\appendix
\section{The Landau--Pekar mass in eight problems}

\subsection*{Conventions}

One electron of band mass $m$ interacts with dispersionless longitudinal optical phonons of angular frequency $\omega$ in a volume $\Omega$. Gaussian units are used; in SI units $e^2$ is replaced by $e^2/4\pi\varepsilon_0$. The Fr\"ohlich Hamiltonian is
\begin{equation}
H=\frac{p^2}{2m}+\sum_{\mathbf k}\hbar\omega\,a_{\mathbf k}^\dagger a_{\mathbf k}
+\sum_{\mathbf k}\left(V_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+V_{\mathbf k}^*a_{\mathbf k}^\dagger e^{-i\mathbf k\cdot\mathbf r}\right),
\label{H}
\end{equation}
with
\begin{equation}
|V_{\mathbf k}|^2=\frac{2\pi e^2\hbar\omega}{\varepsilon^*\Omega k^2},\qquad
\frac1{\varepsilon^*}=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_0},\qquad
\alpha=\frac{e^2}{\hbar\varepsilon^*}\sqrt{\frac{m}{2\hbar\omega}} .
\label{V}
\end{equation}
In this definition of $\varepsilon^*$ the symbols $\varepsilon_\infty$ and $\varepsilon_0$ are the high-frequency and static relative permittivities. The density $|\psi|^2$ is normalised to one, and its Fourier transform is $\rho_{\mathbf k}=\int|\psi|^2e^{i\mathbf k\cdot\mathbf r}d^3r$. Where stated, lengths, energies and masses are measured in $\sqrt{\hbar/m\omega}$, $\hbar\omega$ and $m$, so that $\hbar=m=\omega=1$ and $e^2/\varepsilon^*=\sqrt2\,\alpha$.

The strong-coupling premise is a product of an electron function $\psi$ and a coherent phonon state with amplitudes $f_{\mathbf k}=\langle a_{\mathbf k}\rangle$.

\subsection*{Problem 1: the cloud at rest}

Find the amplitudes that minimise the energy for a given $\psi$, and the energy that remains as a functional of $\psi$.

\paragraph{Solution.}
In a coherent state $\langle a_{\mathbf k}^\dagger a_{\mathbf k}\rangle=|f_{\mathbf k}|^2$. The expectation value of Eq.~(\ref{H}) is therefore
\begin{equation}
E[\psi,f]=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r+\sum_{\mathbf k}\left(\hbar\omega|f_{\mathbf k}|^2+V_{\mathbf k}f_{\mathbf k}\rho_{\mathbf k}+V_{\mathbf k}^*f_{\mathbf k}^*\rho_{\mathbf k}^*\right).
\label{Ef}
\end{equation}
Setting the derivative with respect to $f_{\mathbf k}^*$ to zero gives
\begin{equation}
f_{\mathbf k}^{(0)}=-\frac{V_{\mathbf k}^*\rho_{\mathbf k}^*}{\hbar\omega}.
\label{f0}
\end{equation}
Each mode then contributes $-|V_{\mathbf k}|^2|\rho_{\mathbf k}|^2/\hbar\omega$. Since $4\pi/k^2$ is the Fourier transform of $1/r$, the sum over modes becomes a double integral in the limit of large $\Omega$:
\begin{equation}
E[\psi]=\frac{\hbar^2}{2m}\int|\nabla\psi|^2d^3r-\frac{e^2}{2\varepsilon^*}\iint\frac{|\psi(\mathbf r)|^2|\psi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\label{Pekar}
\end{equation}

\subsection*{Problem 2: a Gaussian electron}

Minimise Eq.~(\ref{Pekar}) within the family $|\psi|^2=(\beta^2/\pi)^{3/2}e^{-\beta^2r^2}$, using $\hbar=m=\omega=1$.

\paragraph{Solution.}
From $|\nabla\psi|^2=\beta^4r^2|\psi|^2$ and $\langle r^2\rangle=3/(2\beta^2)$ the kinetic energy is $3\beta^2/4$. The transform of the density is $\rho_{\mathbf k}=e^{-k^2/4\beta^2}$, so the double integral equals
\begin{equation}
\int\frac{d^3k}{(2\pi)^3}\frac{4\pi}{k^2}\,e^{-k^2/2\beta^2}
=\frac2\pi\int_0^\infty e^{-k^2/2\beta^2}dk=\beta\sqrt{\frac2\pi}.
\end{equation}
Its prefactor in Eq.~(\ref{Pekar}) is $\alpha/\sqrt2$. Hence
\begin{equation}
E(\beta)=\frac34\beta^2-\frac{\alpha\beta}{\sqrt\pi},\qquad
\beta=\frac{2\alpha}{3\sqrt\pi},\qquad
E=-\frac{\alpha^2}{3\pi}.
\label{gauss}
\end{equation}
The second derivative $3/2$ is positive, so this is the minimum in the family. The inverse radius grows in proportion to $\alpha$.

\subsection*{Problem 3: the cloud in uniform motion}

The density moves rigidly with a constant velocity $\mathbf v$. Find the phonon amplitudes that move with it, and show that the motion exerts no deforming force of first order in $v$.

\paragraph{Solution.}
The time-dependent variational principle for the product state gives
\begin{equation}
i\hbar\,\dot f_{\mathbf k}=\frac{\partial E}{\partial f_{\mathbf k}^*}=\hbar\omega f_{\mathbf k}+V_{\mathbf k}^*\rho_{\mathbf k}^*(t).
\end{equation}
A shift of the density by $\mathbf vt$ multiplies $\rho_{\mathbf k}$ by $e^{i\mathbf k\cdot\mathbf vt}$. The driving term thus varies as $e^{-i\mathbf k\cdot\mathbf vt}$. Inserting $f_{\mathbf k}(t)=f_{\mathbf k}e^{-i\mathbf k\cdot\mathbf vt}$ turns the left-hand side into $\hbar\,\mathbf k\cdot\mathbf v\,f_{\mathbf k}$, and
\begin{equation}
f_{\mathbf k}=-\frac{V_{\mathbf k}^*\rho_{\mathbf k}^*}{\hbar(\omega-\mathbf k\cdot\mathbf v)}
=\frac{f_{\mathbf k}^{(0)}}{1-x_{\mathbf k}},\qquad x_{\mathbf k}=\frac{\mathbf k\cdot\mathbf v}{\omega}.
\label{fv}
\end{equation}

In the co-moving frame the electron feels the potential $\sum_{\mathbf k}(V_{\mathbf k}f_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\mathrm{c.c.})$. Its part of first order in $v$, for a fixed density, is
\begin{equation}
-\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2}{\hbar\omega}\,x_{\mathbf k}
\left(\rho_{\mathbf k}^*e^{i\mathbf k\cdot\mathbf r}+\rho_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r}\right).
\end{equation}
A real density has $\rho_{-\mathbf k}=\rho_{\mathbf k}^*$, so the bracket is the same for $\mathbf k$ and $-\mathbf k$, while $x_{\mathbf k}$ changes sign. The terms cancel in pairs. For a static solution that is isolated up to translation and phase and responds smoothly, the density therefore changes first at order $v^2$.

\subsection*{Problem 4: inertia from momentum and from energy}

Let the static density be spherical and let $\sum k^2|f_{\mathbf k}^{(0)}|^2$ converge. Derive the inertial mass $M$ of the cloud from its momentum, and confirm it with the energy.

\paragraph{Solution.}
The conserved total momentum is $\mathbf p+\sum\hbar\mathbf k\,a_{\mathbf k}^\dagger a_{\mathbf k}$. Ehrenfest's theorem gives $\langle\mathbf p\rangle=m\mathbf v$, because the coupling in Eq.~(\ref{H}) depends on the electron position and not on its momentum. The cloud carries
\begin{equation}
\mathbf P=\sum_{\mathbf k}\hbar\mathbf k\,\frac{|f_{\mathbf k}^{(0)}|^2}{(1-x_{\mathbf k})^2}.
\label{P}
\end{equation}
To stay away from the resonance $x_{\mathbf k}=1$, the sum is restricted to $k<\omega/2v$. The share of the omitted modes in the convergent sum $\sum k^2|f_{\mathbf k}^{(0)}|^2$ vanishes as $v\to0$. For the retained modes $|x_{\mathbf k}|<1/2$, and the expansion $(1-x)^{-2}=1+2x+\dots$ applies. The constant term cancels between $\mathbf k$ and $-\mathbf k$. In the linear term the angular average of $\mathbf k(\mathbf k\cdot\mathbf v)$ is $k^2\mathbf v/3$. In the limit $v\to0$
\begin{equation}
\mathbf P=M\mathbf v,\qquad
M=\frac{2\hbar}{3\omega}\sum_{\mathbf k}k^2|f_{\mathbf k}^{(0)}|^2 .
\label{Msum}
\end{equation}
A density change of order $v^2$ affects $\mathbf P$ beyond this order. The complete polaron mass in this description is $m+M$.

For the energy, Eq.~(\ref{fv}) is inserted into the phonon terms of Eq.~(\ref{Ef}). One mode contributes
\begin{equation}
\hbar\omega|f_{\mathbf k}^{(0)}|^2\left[\frac1{(1-x_{\mathbf k})^2}-\frac2{1-x_{\mathbf k}}\right]
=\hbar\omega|f_{\mathbf k}^{(0)}|^2\left(-1+x_{\mathbf k}^2+\dots\right).
\end{equation}
The average of $x_{\mathbf k}^2$ over directions is $k^2v^2/3\omega^2$. The energy rises by
\begin{equation}
\frac{\hbar v^2}{3\omega}\sum_{\mathbf k}k^2|f_{\mathbf k}^{(0)}|^2=\frac12Mv^2 .
\end{equation}
The static energy is stationary in $\psi$, so a deformation of order $v^2$ leaves the quadratic term unchanged. Momentum and energy thus yield the same mass.

\subsection*{Problem 5: the mass as a local integral}

Reduce the sum in Eq.~(\ref{Msum}) to an integral over the electron density.

\paragraph{Solution.}
Equations~(\ref{V}) and (\ref{f0}) give
\begin{equation}
k^2|f_{\mathbf k}^{(0)}|^2=\frac{2\pi e^2}{\varepsilon^*\Omega\hbar\omega}|\rho_{\mathbf k}|^2 .
\end{equation}
The factor $k^2$ has cancelled the Coulomb denominator. Parseval's theorem, $\sum_{\mathbf k}|\rho_{\mathbf k}|^2=\Omega\int|\psi|^4d^3r$, then yields
\begin{equation}
M=\frac{4\pi e^2}{3\varepsilon^*\omega^2}\int|\psi|^4d^3r .
\label{Mlocal}
\end{equation}
With $\hbar=m=\omega=1$ this reads
\begin{equation}
\frac Mm=\frac{4\sqrt2\,\pi\alpha}{3}\int|\psi|^4d^3r .
\label{Mred}
\end{equation}
A density compressed by a factor $\lambda$ in length has an integral larger by $\lambda^3$. An inverse radius proportional to $\alpha$ therefore makes $M/m$ proportional to $\alpha^4$.

\subsection*{Problem 6: the Gaussian mass}

Evaluate Eq.~(\ref{Mred}) for the Gaussian of Problem 2.

\paragraph{Solution.}
The squared density integrates to
\begin{equation}
\int|\psi|^4d^3r=\left(\frac{\beta^2}{\pi}\right)^3\left(\frac{\pi}{2\beta^2}\right)^{3/2}=\frac{\beta^3}{(2\pi)^{3/2}} .
\end{equation}
Therefore $M/m=2\alpha\beta^3/(3\sqrt\pi)$, and with $\beta$ from Eq.~(\ref{gauss})
\begin{equation}
\frac{M_{\rm G}}m=\frac{16}{81\pi^2}\,\alpha^4=0.0200\,\alpha^4 .
\label{MG}
\end{equation}

\subsection*{Problem 7: the self-consistent electron function}

Remove $\alpha$ from the stationarity condition of Eq.~(\ref{Pekar}), solve the remaining equation in a basis of five Gaussians, and find the coefficient of $\alpha^4$.

\paragraph{Solution.}
For real $\psi$ and $\hbar=m=\omega=1$, variation at fixed norm gives
\begin{equation}
-\frac12\nabla^2\psi-\sqrt2\,\alpha\,\Phi_\psi\psi=-\lambda^2\psi,\qquad
\Phi_\psi(\mathbf r)=\int\frac{\psi(\mathbf r')^2}{|\mathbf r-\mathbf r'|}d^3r' .
\label{EL}
\end{equation}
Let $\varphi$ be an unnormalised function with $N=\int\varphi^2d^3r$ and $Q=\int\varphi^4d^3r$. The substitution
\begin{equation}
\psi(\mathbf r)=\sqrt{\lambda^3/N}\;\varphi(\lambda\mathbf r),\qquad \lambda=\frac{\sqrt2\,\alpha}N,
\end{equation}
turns Eq.~(\ref{EL}) into a problem without parameters,
\begin{equation}
-\frac12\nabla^2\varphi+\varphi=\Phi_\varphi\varphi .
\label{phi}
\end{equation}
Since $\int\psi^4d^3r=\lambda^3Q/N^2$, Eq.~(\ref{Mred}) becomes
\begin{equation}
\frac Mm=\mu\,\alpha^4,\qquad \mu=\frac{16\pi}3\,\frac Q{N^5}.
\label{mu}
\end{equation}

The expansion $\varphi=(2\pi)^{-1/2}\sum_{i=0}^4c_ie^{-a_ir^2}$ uses the assumed exponents $a_i=a_0s^i$ with $a_0=0.08$ and $s=1.7$. Write $p=a_i+a_j$ and $q=a_k+a_l$. Projecting Eq.~(\ref{phi}) on each Gaussian gives
\begin{equation}
\sum_jL_{ij}c_j=\sum_{jkl}G_{ij,kl}\,c_jc_kc_l,
\label{alg}
\end{equation}
\begin{equation}
L_{ij}=\frac{3a_ia_j}{p^{5/2}}+\frac1{p^{3/2}},\qquad
G_{ij,kl}=\frac1{pq\sqrt{p+q}} .
\end{equation}
The two terms of $L_{ij}$ come from the kinetic energy and the overlap, and $G_{ij,kl}$ from the Coulomb integral of two Gaussian densities. A common factor $\pi^{3/2}$ has been divided out. The required integrals are
\begin{equation}
N=\frac{\sqrt\pi}2\sum_{ij}\frac{c_ic_j}{p^{3/2}},\qquad
Q=\frac1{4\sqrt\pi}\sum_{ijkl}\frac{c_ic_jc_kc_l}{(p+q)^{3/2}} .
\end{equation}

Let $R_i(c)$ be the left-hand side of Eq.~(\ref{alg}) minus the right-hand side. Newton's method replaces $c$ by $c-(\partial R/\partial c)^{-1}R$, where
\begin{equation}
\frac{\partial R_i}{\partial c_n}=L_{in}-\sum_{kl}G_{in,kl}c_kc_l-2\sum_{jl}G_{ij,nl}c_jc_l .
\end{equation}
The starting vector contains the Gaussian $i=2$ alone, with the amplitude that satisfies its own row of Eq.~(\ref{alg}). Six steps lead to $N=2.479$, $Q=0.1268$ and
\begin{equation}
\frac Mm=0.0227\,\alpha^4 .
\label{M5}
\end{equation}

A scaling argument checks the solution. Let $T$ be the kinetic energy of $\psi$ and $U$ the positive interaction term subtracted in Eq.~(\ref{Pekar}). Compressing $\psi$ by a factor $\lambda'$ changes $E=T-U$ into $\lambda'^2T-\lambda'U$. Stationarity at $\lambda'=1$ requires $U=2T$. The eigenvalue in Eq.~(\ref{EL}) is $-\lambda^2=T-2U=-3T$. For $\varphi$ the ratio of kinetic energy to norm must consequently be $1/3$; the expansion gives $0.33333$. The energy follows as
\begin{equation}
E=-T=-\frac{\lambda^2}3=-\frac{2\alpha^2}{3N^2}=-0.1085\,\alpha^2 ,
\end{equation}
which lies below the Gaussian value $-0.1061\,\alpha^2$ of Eq.~(\ref{gauss}).

Equation~(\ref{mu}) can also be tested on a single Gaussian. The exponent $a=2/9$ makes the kinetic ratio $3a/2$ equal to $1/3$, and with the amplitude from Eq.~(\ref{alg}) the coefficient returns to $16/(81\pi^2)$.

Replacing the single Gaussian of Problem 2 by the five-Gaussian solution, with $a_0=0.08$ and $s=1.7$, reshapes the electron density, which is plotted as $|\psi|^2/\alpha^3$ against $\alpha r$ so that the curves hold for every coupling. The five-Gaussian density is higher at the centre and drops below the single Gaussian at intermediate distances. The integral of $|\psi|^4$ in Eq.~(\ref{Mred}) favours the dense centre, and the mass coefficient is larger.

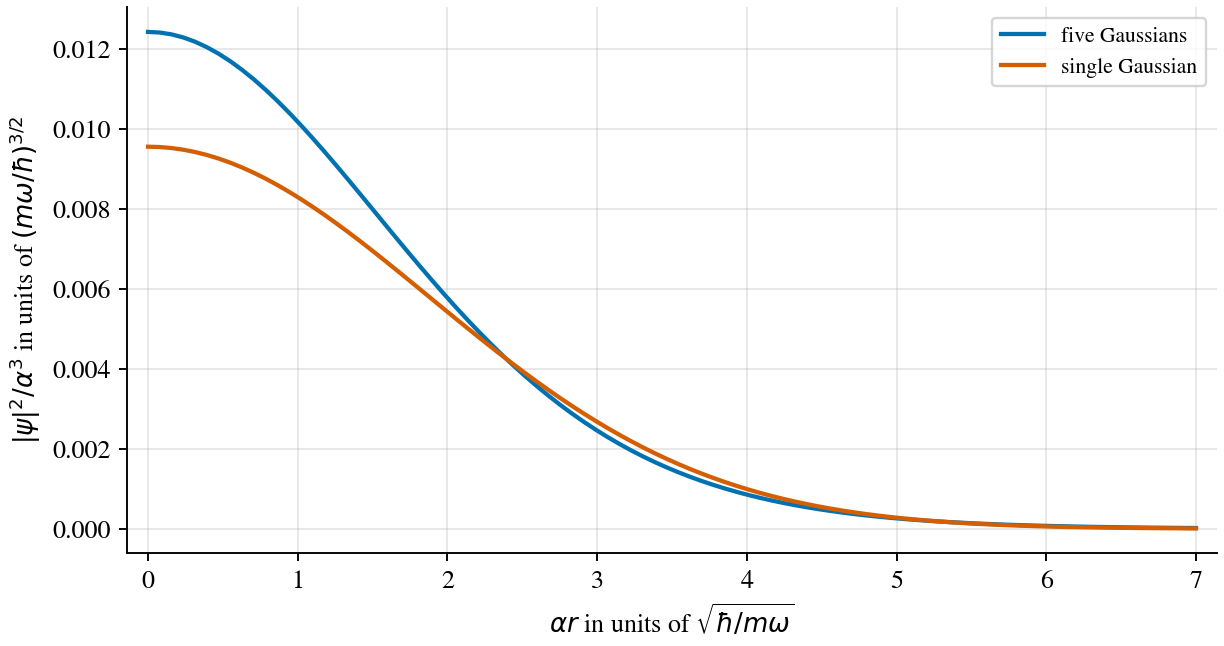

\subsection*{Problem 8: model couplings from $\alpha=9$ to $\alpha=15$}

Consider a model polar crystal with $\alpha=9$, $11$, $13$ and $15$. Calculate the cloud mass with both electron functions. At which coupling does the cloud reach $M=500\,m$? What velocity scale limits the expansion of Problem 4?

\paragraph{Solution.}
Equations~(\ref{gauss}), (\ref{MG}) and (\ref{M5}) give the following values, with $\beta$ in units of $\sqrt{m\omega/\hbar}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$\alpha$ & $\beta$ & $M_{\rm G}/m$ & $M/m$, five Gaussians\\
\hline
$9$ & $3.39$ & $131$ & $149$\\
$11$ & $4.14$ & $293$ & $332$\\
$13$ & $4.89$ & $572$ & $648$\\
$15$ & $5.64$ & $1013$ & $1149$\\
\hline
\end{tabular}
\end{center}

Both columns grow by the factor $(15/9)^4=7.72$ across the range. At each coupling the five-Gaussian mass is $1.13$ times the Gaussian one. The cloud is more than a hundred times heavier than the bare electron already at $\alpha=9$. Adding the electron's own inertia raises each entry by 1 to give the complete mass ratio $(m+M)/m$.

Inverting Eq.~(\ref{M5}) for the requested mass gives
\begin{equation}
\alpha=\left(\frac{M}{\mu m}\right)^{1/4}=12.2,
\end{equation}
which lies inside the range. A small relative change of the coupling changes the cloud mass by four times that relative amount, because $dM/M=4\,d\alpha/\alpha$.

The Gaussian weight $|\rho_{\mathbf k}|^2=e^{-k^2/2\beta^2}$ confines the relevant wave numbers to the scale $\beta$. The condition $|\mathbf k\cdot\mathbf v|\ll\omega$ then reads $v\ll\omega/\beta$. In units of $\sqrt{\hbar\omega/m}$ the right-hand side falls from $0.295$ at $\alpha=9$ to $0.177$ at $\alpha=15$. The tabulated masses hold for the continuum Hamiltonian (\ref{H}), the product state with a coherent phonon field, and velocities small on this scale.